\section*{Soret reduction of the transport-limited growth rate}

\subsection*{Result}

A dilute precursor diffuses through a gas film of thickness $\delta$ to a hot surface that consumes every precursor molecule reaching it. The coordinate $y$ runs from the surface, $y=0$, to the edge of the film, $y=\delta$. The temperature $T(y)$ falls strictly from $T_s$ at the surface to $T_b$ at the edge, where the precursor mole fraction is $x_b$. With a constant thermal diffusion factor $\alpha$, the molar flux into the surface is
\begin{equation}
J=\frac{x_b\,T_b^{\alpha}}{\displaystyle\int_0^{\delta}\frac{T^{\alpha}}{cD}\,dy}.
\label{eq:flux}
\end{equation}
Here $c$ is the total molar concentration and $D$ the binary diffusion coefficient of precursor and carrier gas, both taken at the local temperature. Let $J_0$ be the flux for $\alpha=0$ with the same $x_b$, $T(y)$ and $cD$. Then
\begin{equation}
S\equiv\frac{J}{J_0}
=\frac{\displaystyle\int_0^{\delta}\frac{dy}{cD}}
{\displaystyle\int_0^{\delta}\left(\frac{T}{T_b}\right)^{\alpha}\frac{dy}{cD}},
\qquad
\left(\frac{T_b}{T_s}\right)^{\alpha}<S<1
\quad\text{for }\alpha>0.
\label{eq:ratio}
\end{equation}
If each mole of consumed precursor adds the same volume of solid with and without thermal diffusion, the growth rate is reduced by the same factor $S$.

\subsection*{Conventions and common premises}

The flux $J$ is positive towards the surface, that is, towards smaller $y$. A positive $\alpha$ means that the precursor collects in the colder gas: in a closed cell without net precursor flux, the steady state obeys $xT^{\alpha}=\text{const}$. The abbreviation $K(y)=cD$ is used below, with $K$ positive and continuous.

The film is steady, one-dimensional and free of gas-phase reactions, and no flow is imposed normal to the surface. The precursor and the reaction products are traces in the carrier gas, and the result is the leading order in $x_b$. Complete consumption gives $x(0)=0$.

\subsection*{First derivation: integration of the flux law}

For a binary mixture, the diffusive flux towards the surface, relative to the molar-average velocity, is
\begin{equation}
J_{\mathrm{diff}}=K\left[\frac{dx}{dy}+\alpha x(1-x)\frac{d\ln T}{dy}\right].
\label{eq:binary}
\end{equation}
The surface reaction may produce a net molar flux $\nu J$ towards the surface, with $\nu$ fixed by the stoichiometry. It carries the precursor flux $\nu xJ$. Since $J$ is itself proportional to $x_b$ at leading order, this term is of second order in $x_b$, as is the term with $x^2$ in \eqref{eq:binary}. Both drop out at leading order, which leaves
\begin{equation}
J=K\left[\frac{dx}{dy}+\alpha x\,\frac{1}{T}\frac{dT}{dy}\right].
\label{eq:law}
\end{equation}
Steady conservation without a gas-phase source makes $J$ independent of $y$.

By the product rule,
\begin{equation}
\frac{d}{dy}\left(xT^{\alpha}\right)
=T^{\alpha}\left[\frac{dx}{dy}+\alpha x\,\frac{1}{T}\frac{dT}{dy}\right].
\label{eq:factor}
\end{equation}
Multiplication of \eqref{eq:law} by $T^{\alpha}/K$ therefore gives
\begin{equation}
\frac{d}{dy}\left(xT^{\alpha}\right)=J\,\frac{T^{\alpha}}{K}.
\end{equation}
Integration from the surface, where $x=0$, to a point $y$ yields
\begin{equation}
x(y)\,T(y)^{\alpha}=J\int_0^{y}\frac{T(y')^{\alpha}}{K(y')}\,dy'.
\label{eq:profile}
\end{equation}
At $y=\delta$ the left side is $x_bT_b^{\alpha}$. Division by the integral gives \eqref{eq:flux}.

At the surface itself $x=0$, so the thermal-diffusion term in \eqref{eq:law} vanishes there and $J=K(0)\,(dx/dy)_{y=0}$. For $\alpha>0$, thermal diffusion lowers the flux, by \eqref{eq:ratio}, and with it the slope of the mole fraction at the surface.

\subsection*{Second derivation: molecules that reach the surface before they return}

This route counts jumps and uses no differential equation for $x$. Divide the film by planes $y_i=i\varepsilon$, with $i=0,\dots,N$ and $\varepsilon=\delta/N$. Write $T_i=T(y_i)$, $K_i=K(y_i)$ and $x_i$ for the mole fraction at plane $i$. Molecules jump between neighbouring planes. Per unit area and time, the amount jumping from $i+1$ down to $i$ is $a_ix_{i+1}$, and the amount jumping from $i$ up to $i+1$ is $b_ix_i$.

Two conditions fix the coefficients. In an isothermal gas $a_i=b_i$, and Fick's law requires the net flux $K(x_{i+1}-x_i)/\varepsilon$. The downward coefficient is therefore set to
\begin{equation}
a_i=\frac{K_i}{\varepsilon},
\label{eq:ai}
\end{equation}
with the local value of $K$ in the film. In a closed cell the two jump fluxes balance, $a_ix_{i+1}=b_ix_i$, while $xT^{\alpha}$ is constant. Hence
\begin{equation}
\frac{b_i}{a_i}=\frac{x_{i+1}}{x_i}=\left(\frac{T_i}{T_{i+1}}\right)^{\alpha}.
\label{eq:balance}
\end{equation}

Let $h_i$ be the probability that a molecule now at plane $i$ reaches the surface, plane 0, before it reaches the edge, plane $N$. Then $h_0=1$ and $h_N=0$. From an interior plane $i$ the upward and downward jumps have rates in the proportion $b_i:a_{i-1}$, because both are divided by the same amount of gas at that plane. Conditioning on the next jump gives
\begin{equation}
(b_i+a_{i-1})\,h_i=b_ih_{i+1}+a_{i-1}h_{i-1},
\qquad i=1,\dots,N-1.
\end{equation}
With $d_i=h_i-h_{i+1}$ this becomes $b_id_i=a_{i-1}d_{i-1}$. Insertion of \eqref{eq:balance} gives
\begin{equation}
\frac{a_id_i}{T_{i+1}^{\alpha}}=\frac{a_{i-1}d_{i-1}}{T_i^{\alpha}}.
\end{equation}
The quotient is thus the same number $C$ for every $i$, and $d_i=C\,T_{i+1}^{\alpha}/a_i$. The differences add up to $h_0-h_N=1$, so
\begin{equation}
\frac{1}{C}=\sum_{i=0}^{N-1}\frac{T_{i+1}^{\alpha}}{a_i},
\qquad
h_{N-1}=d_{N-1}=\frac{C\,T_N^{\alpha}}{a_{N-1}}.
\end{equation}

The edge is held at $x_N=x_b$ and sends the flux $a_{N-1}x_b$ into plane $N-1$. The surface emits no precursor, so in the steady state every precursor molecule in the film has entered from the edge. A fraction $h_{N-1}$ of the entries ends at the surface; the others return to the edge. Since $T_N=T_b$, the consumed flux is
\begin{equation}
J_N=a_{N-1}x_b\,h_{N-1}
=\frac{x_bT_b^{\alpha}}{\displaystyle\sum_{i=0}^{N-1}\frac{T_{i+1}^{\alpha}}{a_i}}
=\frac{x_bT_b^{\alpha}}{\displaystyle\sum_{i=0}^{N-1}\varepsilon\,\frac{T_{i+1}^{\alpha}}{K_i}}.
\label{eq:chain}
\end{equation}
$T^{\alpha}$ and $1/K$ are continuous on the closed interval from 0 to $\delta$ and hence uniformly continuous. Replacing $T_{i+1}$ by $T_i$ changes the sum by an amount that tends to zero with $\varepsilon$, and the remaining Riemann sum tends to the integral in \eqref{eq:flux}. The limit of $J_N$ is therefore $J$.

\subsection*{Sign and bounds of the reduction}

Setting $\alpha=0$ in \eqref{eq:flux} gives $J_0=x_b/\int_0^{\delta}dy/K$, and division gives the ratio in \eqref{eq:ratio}. Its reciprocal is a weighted mean,
\begin{equation}
\frac{1}{S}=\int_0^{\delta}w\left(\frac{T}{T_b}\right)^{\alpha}dy,
\qquad
w=\frac{1/K}{\int_0^{\delta}dy'/K},
\qquad
\int_0^{\delta}w\,dy=1.
\end{equation}
Inside the film $T_b<T<T_s$. For $\alpha>0$ the averaged quantity lies strictly between 1 and $(T_s/T_b)^{\alpha}$, which proves the bounds in \eqref{eq:ratio}. For $\alpha<0$ it lies below 1, so $S>1$. Differentiation under the integral gives
\begin{equation}
\frac{d}{d\alpha}\frac{1}{S}=\int_0^{\delta}w\left(\frac{T}{T_b}\right)^{\alpha}\ln\frac{T}{T_b}\,dy>0,
\end{equation}
so $S$ decreases as $\alpha$ increases.

\subsection*{Closed form for a conducting film}

Let heat cross the film by conduction alone, with constant flux $q=-k\,dT/dy$, and let the ratio of the thermal conductivity $k$ to $K$ be uniform. Then $dy/K=-(k/K)\,dT/q$ has a constant prefactor, and the integrals over $y$ become integrals over $\theta=T/T_b$ from 1 to $\Theta=T_s/T_b$:
\begin{equation}
S=\frac{\int_1^{\Theta}d\theta}{\int_1^{\Theta}\theta^{\alpha}\,d\theta}
=\frac{(1+\alpha)(\Theta-1)}{\Theta^{1+\alpha}-1},
\qquad \alpha\neq-1.
\label{eq:closed}
\end{equation}
The film thickness and the separate temperature dependences of $k$ and $K$ cancel. Equation \eqref{eq:profile} gives the corresponding profile,
\begin{equation}
x=x_b\,\theta^{-\alpha}\,\frac{\Theta^{1+\alpha}-\theta^{1+\alpha}}{\Theta^{1+\alpha}-1}.
\end{equation}
Expansion of \eqref{eq:closed} about $\alpha=0$ yields
\begin{equation}
S=1-\alpha\left(\frac{\Theta\ln\Theta}{\Theta-1}-1\right)+O(\alpha^2).
\end{equation}

For the absolute flux, let $k$ and $K$ both vary as $\theta^{s}$, with $s\neq-1$, and let $K_b=c_bD_b$ be the value at the film edge. Integration of $k\,dT=-q\,dy$ gives
\begin{equation}
\theta^{1+s}=\Theta^{1+s}-\left(\Theta^{1+s}-1\right)\frac{y}{\delta},
\qquad
J_0=\frac{x_bc_bD_b}{\delta}\,
\frac{\Theta^{1+s}-1}{(1+s)(\Theta-1)}.
\label{eq:jzero}
\end{equation}

\subsection*{Model example: TiCl$_4$ in H$_2$}

The substrate is at 1200 K and the film edge at 400 K. The pressure is 10000 Pa and the TiCl$_4$ mole fraction at the edge is 0.001. The assumed model parameters are $\alpha=$ 0.8, $\delta=$ 1 cm, $D_b=$ 5 cm$^2$/s at the edge temperature and the stated pressure, and $s=$ 0.7. The ideal gas law gives $c_b=p/(RT_b)=$ 3.01 mol/m$^3$.

Equation \eqref{eq:jzero} gives, without thermal diffusion, a flux of 146 molecules per nm$^2$ and second. Equation \eqref{eq:closed} gives $S=$ 0.578, so the flux with thermal diffusion is 84.3 molecules per nm$^2$ and second. The growth rate of the model film falls by 42.2 percent.

The ratio $S$ falls steadily as the substrate gets hotter, and it lies lower for larger $\alpha$. The curves show \eqref{eq:closed} against $T_s$ for assumed factors $\alpha$ of 0.4, 0.8 and 1.2, with the film edge held at 400 K; the vertical line marks the substrate temperature of the example.

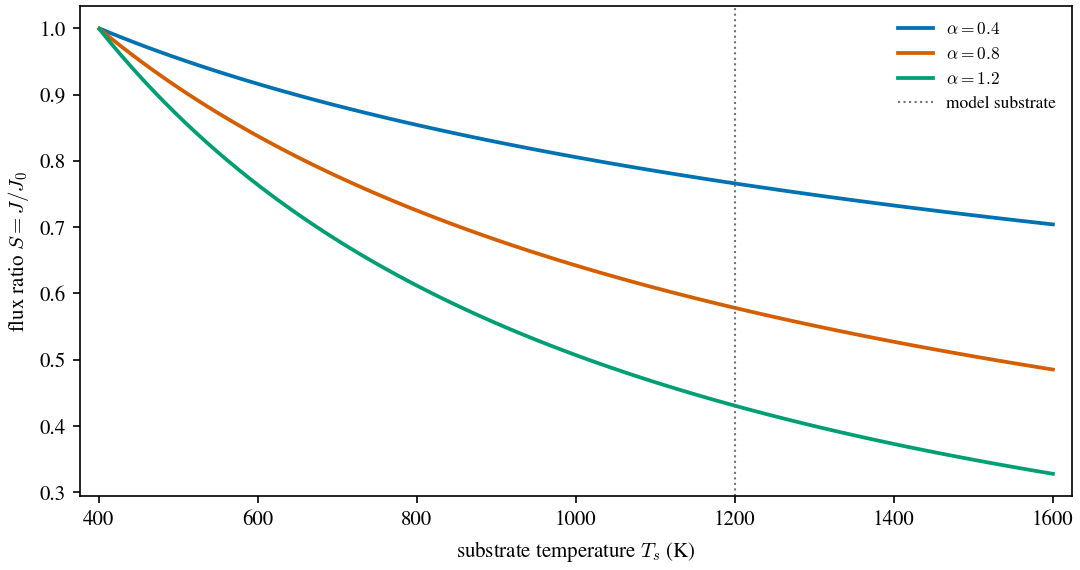

The next table varies the assumed $\alpha$ at the same two temperatures and lists the lower bound from \eqref{eq:ratio}.

\begin{center}
\begin{tabular}{ccc}
\hline
$\alpha$ & $S$ & $(T_b/T_s)^{\alpha}$ \\
\hline
0.4 & 0.766 & 0.644 \\
0.8 & 0.578 & 0.415 \\
1.2 & 0.431 & 0.268 \\
\hline
\end{tabular}
\end{center}

\subsection*{What each route assumes}

Both routes use the common premises: a steady one-dimensional film, a trace precursor, complete consumption at the surface, no gas-phase reaction and a constant $\alpha$. The closed form \eqref{eq:closed} adds pure conduction and a uniform ratio $k/K$; the flux \eqref{eq:jzero} adds the power law.

\paragraph{Flux law.} The first route assumes the local linear law \eqref{eq:binary} and a differentiable temperature profile. It takes the thermal-diffusion term as part of that law. The route extends to a factor $\alpha(T)$ that varies continuously with temperature. Replace $T^{\alpha}$ by
\begin{equation}
\phi(T)=\exp\int_{T_b}^{T}\frac{\alpha(T')}{T'}\,dT'.
\end{equation}
Since $d\ln\phi/dy=\alpha(T)\,d\ln T/dy$, the same integration gives $J=x_b/\int_0^{\delta}(\phi/K)\,dy$, with $\phi(T_b)=1$.

\paragraph{Jump counting.} The second route assumes that precursor molecules move independently, that each jump leads to a neighbouring plane, and that the next jump does not depend on earlier ones. It takes the size of the jump coefficients from isothermal diffusion through \eqref{eq:ai} and their ratio from the closed-cell state through \eqref{eq:balance}. The passage to the limit uses continuity of $T$ and $K$ and needs no derivative of $T$.